\section{Emission rates of a two-electron centre from transient moments}

\subsection{Premises and signal}

Consider a DX centre in a model layer of Te-doped GaAsP. It has the charge states $D^-$, $D^0$ and $D^+$, which hold two, one and no trapped electrons. Let $E_-$, $E_0$ and $E_+$ be their formation energies with the Fermi level at the energy zero. At Fermi level $E_F$ the energies are $E_--E_F$, $E_0$ and $E_++E_F$. Negative $U$ means
\begin{equation}
U=E_++E_--2E_0<0 .
\end{equation}
The mean energy of $D^+$ and $D^-$ then lies below $E_0$ for every $E_F$, so $D^0$ is never the state of lowest energy. It is still passed through during emission.

A filling pulse leaves every centre in $D^-$ at $t=0$. Afterwards $D^-$ emits an electron at the rate $e_a$, and $D^0$ emits one at the rate $e_b$. Temperature is constant, all centres share the same two rates, and there is no recapture. These premises do not fix the order of $e_a$ and $e_b$, which has to come from the transient.

The signal is the reverse bias $V(t)$ that keeps the depletion width $W$ constant. Let the ionised background density $N_s$ and the centre density $N_T<N_s$ be uniform, let all centres within $W$ take part, and let the field vanish at the depletion edge. If $n$ is the mean number of trapped electrons per centre, the mean charge of a centre is $q(1-n)$, with $q>0$ the elementary charge. Poisson's equation gives, with built-in voltage $V_{\mathrm{bi}}$ and permittivity $\varepsilon$,
\begin{equation}
V+V_{\mathrm{bi}}=\frac{q}{\varepsilon}\int_0^W x\,[N_s+N_T(1-n)]\,dx .
\end{equation}
Hence
\begin{equation}
S(t)\equiv V(\infty)-V(t)=\frac{qN_TW^2}{2\varepsilon}\,n(t),
\qquad y(t)\equiv\frac{S(t)}{S(0)}=\frac{n(t)}{2}.
\end{equation}
The normalised signal $y$ contains neither $N_T$ nor $\varepsilon$.

\subsection{The transient}

Let $p_2$ and $p_1$ be the probabilities of $D^-$ and $D^0$. They obey
\begin{equation}
\dot p_2=-e_ap_2,\qquad \dot p_1=e_ap_2-e_bp_1,\qquad p_2(0)=1,\quad p_1(0)=0 .
\label{eq:rates}
\end{equation}
The first equation gives $p_2=\exp(-e_at)$. Multiplying the second by $\exp(e_bt)$ and integrating gives $p_1$, and $n=2p_2+p_1$ becomes
\begin{equation}
n(t)=2e^{-e_at}+\frac{e_a}{e_b-e_a}\left(e^{-e_at}-e^{-e_bt}\right),
\label{eq:n}
\end{equation}
where $e_b=e_a$ is understood as a limit.

Two special cases matter for the inversion. For $e_b>e_a$ the last term lies between zero and $e_a/(e_b-e_a)$, so $n\to2\exp(-e_at)$ as $e_b/e_a\to\infty$. For $e_a=2e_b$ the terms in $\exp(-e_at)$ cancel and $n=2\exp(-e_bt)$. A single exponential of amplitude 2 therefore does not by itself show that the second electron follows the first at once.

\subsection{Data and task}

The following values are made for this exercise and rounded as data are. One record has $N=750$ readings at $t_k=(k-\frac12)\delta$, with $k=1,\ldots,N$ and $\delta=0.2$~s. It spans $T=N\delta=150$~s and is reduced to the sums
\begin{equation}
Q_0=\delta\sum_k S(t_k),\qquad Q_1=\delta\sum_k t_kS(t_k).
\end{equation}
Two further transients, under the same conditions, supply one reading each: $S_0$ at $t=0$ and $S_1$ at $t_1=3.0$~s.

\begin{center}
\begin{tabular}{ll}
Quantity & Value\\ \hline
$S_0$ & 180.2 mV\\
$Q_0$ & 2.432 V\,s\\
$Q_1$ & 29.91 V\,s$^2$\\
$S_1$ & 152.6 mV
\end{tabular}
\end{center}

Each reading has independent noise of standard deviation $s=0.3$~mV. The common baseline $V(\infty)$ has an independent standard error $s_B=0.01$~mV. Find $e_a$, $e_b$ and their standard errors.

\subsection{Inversion}

Write $\tau_a=1/e_a$ and $\tau_b=1/e_b$, and define the moments
\begin{equation}
M_0=\int_0^\infty y\,dt,\qquad M_1=\int_0^\infty t\,y\,dt .
\end{equation}
Integrating Eq.~(\ref{eq:rates}) over all times gives $\int p_2\,dt=\tau_a$ and $\int p_1\,dt=\tau_b$. Multiplying it by $t$ first, and integrating the left sides by parts, gives $\int t\,p_2\,dt=\tau_a^2$ and $\int t\,p_1\,dt=\tau_b(\tau_a+\tau_b)$. Since $y=p_2+p_1/2$,
\begin{equation}
M_0=\tau_a+\frac{\tau_b}{2},\qquad
M_1=\tau_a^2+\frac{\tau_a\tau_b+\tau_b^2}{2}.
\label{eq:moments}
\end{equation}
Eliminating $\tau_a$ leaves $\tau_b^2-M_0\tau_b+2(M_0^2-M_1)=0$, with the solutions
\begin{equation}
\tau_b=\frac{M_0\mp\Delta}{2},\qquad \tau_a=M_0-\frac{\tau_b}{2},\qquad
\Delta=\sqrt{8M_1-7M_0^2}.
\label{eq:roots}
\end{equation}
Inserting Eq.~(\ref{eq:moments}) shows that $\Delta=|\tau_a-\frac32\tau_b|$. The upper sign belongs to $e_b>\frac32e_a$ and the lower to $e_b<\frac32e_a$. Two different emission sequences can thus share both moments. At $M_1=M_0^2$ the two are the special cases found above, $e_b\to\infty$ and $e_a=2e_b$.

The data give $M_0=Q_0/S_0=13.50$~s and $M_1=Q_1/S_0=166.0$~s$^2$, hence $\Delta=7.27$~s. Both solutions are positive. For both, replacing the integrals by the finite sums changes $Q_0$ and $Q_1$ by less than a tenth of their noise, which is derived below.

The ratio $e_b/e_a$ alone determines the plotted quantity $M_1/M_0^2$, by Eq.~(\ref{eq:moments}). The curve has its minimum at $e_b/e_a=3/2$ and meets the value from the data, 0.911, once on each side, at 0.800 for the lower sign and at 3.83 for the upper sign.

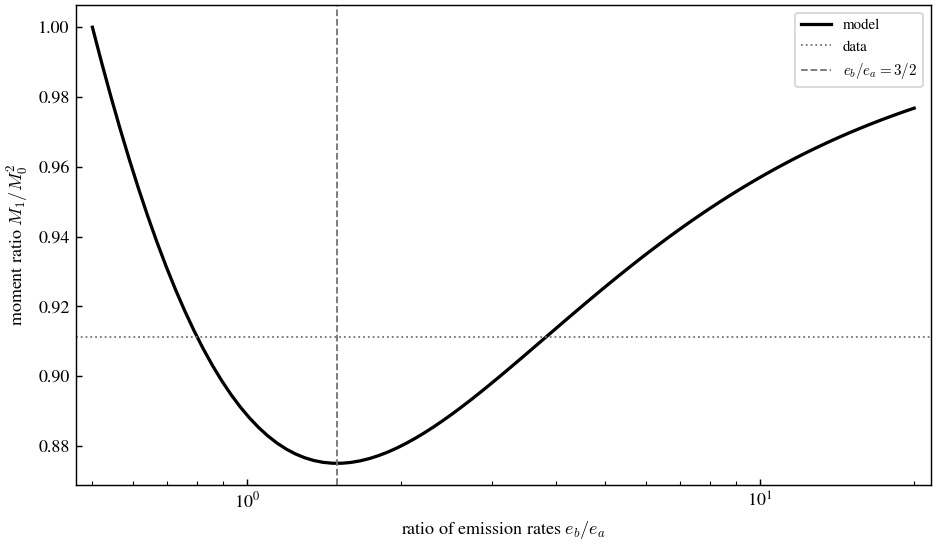

The reading $S_1$ decides between them. In terms of the time constants, Eq.~(\ref{eq:n}) reads
\begin{equation}
y(t)=\frac{(\tau_a-\frac12\tau_b)\,e^{-t/\tau_a}-\frac12\tau_b\,e^{-t/\tau_b}}{\tau_a-\tau_b}.
\label{eq:y}
\end{equation}
The residual is $z=S_1-S_0\,y(t_1)$, and $\sigma_z$ is its standard deviation from the next subsection.

\begin{center}
\begin{tabular}{lll}
 & Upper sign & Lower sign\\ \hline
$\tau_a$ (s) & 11.9 & 8.30\\
$\tau_b$ (s) & 3.11 & 10.4\\
$S_0\,y(t_1)$ (mV) & 152.8 & 149.1\\
$z$ (mV) & $-0.16$ & $3.5$\\
$\sigma_z$ (mV) & 0.36 & 0.39
\end{tabular}
\end{center}

For the upper sign $|z|$ is smaller than $\sigma_z$; for the lower sign it exceeds $3\sigma_z$. With three standard deviations as the criterion for rejection, the upper sign remains:
\begin{equation}
e_a=0.0838~\mathrm{s}^{-1},\qquad e_b=0.321~\mathrm{s}^{-1}.
\end{equation}

\subsection{How the data errors carry through}

Order the data as $\mathbf d=(S_0,Q_0,Q_1,S_1)$. The noise in $Q_0$ and $Q_1$ is correlated because both use the same readings. From $\sum_k(k-\frac12)=N^2/2$ and $\sum_k(k-\frac12)^2=N^3/3-N/12$, the noise contributes
\begin{equation}
\mathrm{var}\,Q_0=s^2\delta T,\qquad
\mathrm{cov}(Q_0,Q_1)=\frac{s^2\delta T^2}{2},\qquad
\mathrm{var}\,Q_1=\frac{s^2\delta T^3}{3}\left(1-\frac{1}{4N^2}\right).
\label{eq:noise}
\end{equation}
The square roots of the two variances are 1.64~mV\,s and 142~mV\,s$^2$. The readings $S_0$ and $S_1$ each contribute $s^2$ on the diagonal.

A baseline error $\beta$ shifts every value of $S$ by $\beta$, and therefore shifts $\mathbf d$ by $\beta\mathbf g$ with
\begin{equation}
\mathbf g=(1,\;T,\;T^2/2,\;1).
\end{equation}
If $\mathbf C_s$ is the noise covariance just described, the complete covariance is
\begin{equation}
\mathbf C=\mathbf C_s+s_B^2\,\mathbf g^{\mathsf T}\mathbf g .
\end{equation}
Rounding of the printed data is left out of this budget.

For the upper sign, differentiation of Eq.~(\ref{eq:roots}) gives
\begin{equation}
b_0\equiv\frac{\partial\tau_b}{\partial M_0}=\frac12+\frac{7M_0}{2\Delta},\qquad
b_1\equiv\frac{\partial\tau_b}{\partial M_1}=-\frac{2}{\Delta}.
\label{eq:sens}
\end{equation}
For the lower sign $\Delta$ is replaced by $-\Delta$. In both cases the corresponding derivatives of $\tau_a$ are $a_0=1-b_0/2$ and $a_1=-b_1/2$. Since $M_0=Q_0/S_0$ and $M_1=Q_1/S_0$, the gradient of $\tau_b$ with respect to the data is
\begin{equation}
\mathbf G_b=\frac{1}{S_0}\left(-M_0b_0-M_1b_1,\;b_0,\;b_1,\;0\right),
\end{equation}
and $\mathbf G_a$ follows with $a_0,a_1$ in place of $b_0,b_1$. To first order in the data errors,
\begin{equation}
\sigma^2(\tau_j)=\mathbf G_j\mathbf C\mathbf G_j^{\mathsf T},\qquad
\sigma(e_j)=\frac{\sigma(\tau_j)}{\tau_j^2},\qquad j=a,b .
\end{equation}
The residual has the gradient
\begin{equation}
\mathbf G_z=(-y,0,0,1)-S_0\left(\frac{\partial y}{\partial\tau_a}\mathbf G_a+\frac{\partial y}{\partial\tau_b}\mathbf G_b\right),
\end{equation}
evaluated at $t_1$, and $\sigma_z^2=\mathbf G_z\mathbf C\mathbf G_z^{\mathsf T}$ gives the last row of the table.

For $\tau_b$ the record noise contributes 0.17~s, the reading $S_0$ contributes 0.081~s, and the baseline contributes 0.12~s. These three contributions are independent and add in quadrature to $\sigma(\tau_b)=0.22$~s. The baseline contributes more than the reading $S_0$ although $s_B<s$, because its error enters $Q_1$ with the factor $T^2/2$.

The ratio $\rho=e_b/e_a=\tau_a/\tau_b$ needs the correlation of the two time constants, which is kept by
\begin{equation}
\frac{\sigma^2(\rho)}{\rho^2}=\mathbf G_\rho\mathbf C\mathbf G_\rho^{\mathsf T},\qquad
\mathbf G_\rho=\frac{\mathbf G_a}{\tau_a}-\frac{\mathbf G_b}{\tau_b}.
\end{equation}

\subsection{Result}

With one standard error,
\begin{equation}
e_a=(0.0838\pm7.9 \times 10^{-4})~\mathrm{s}^{-1},\qquad
e_b=(0.321\pm0.022)~\mathrm{s}^{-1},\qquad
\rho=3.83\pm0.30.
\end{equation}
The ratio exceeds one by more than three standard errors, so in this model the second electron leaves faster than the first.

Equation~(\ref{eq:sens}) also shows where the moments lose their power to separate the rates. As $e_b/e_a$ approaches $3/2$, $\Delta$ tends to zero, the two solutions merge, and both sensitivities grow as $1/\Delta$. The first-order error formula then no longer applies at the merging point, since the derivatives do not exist there.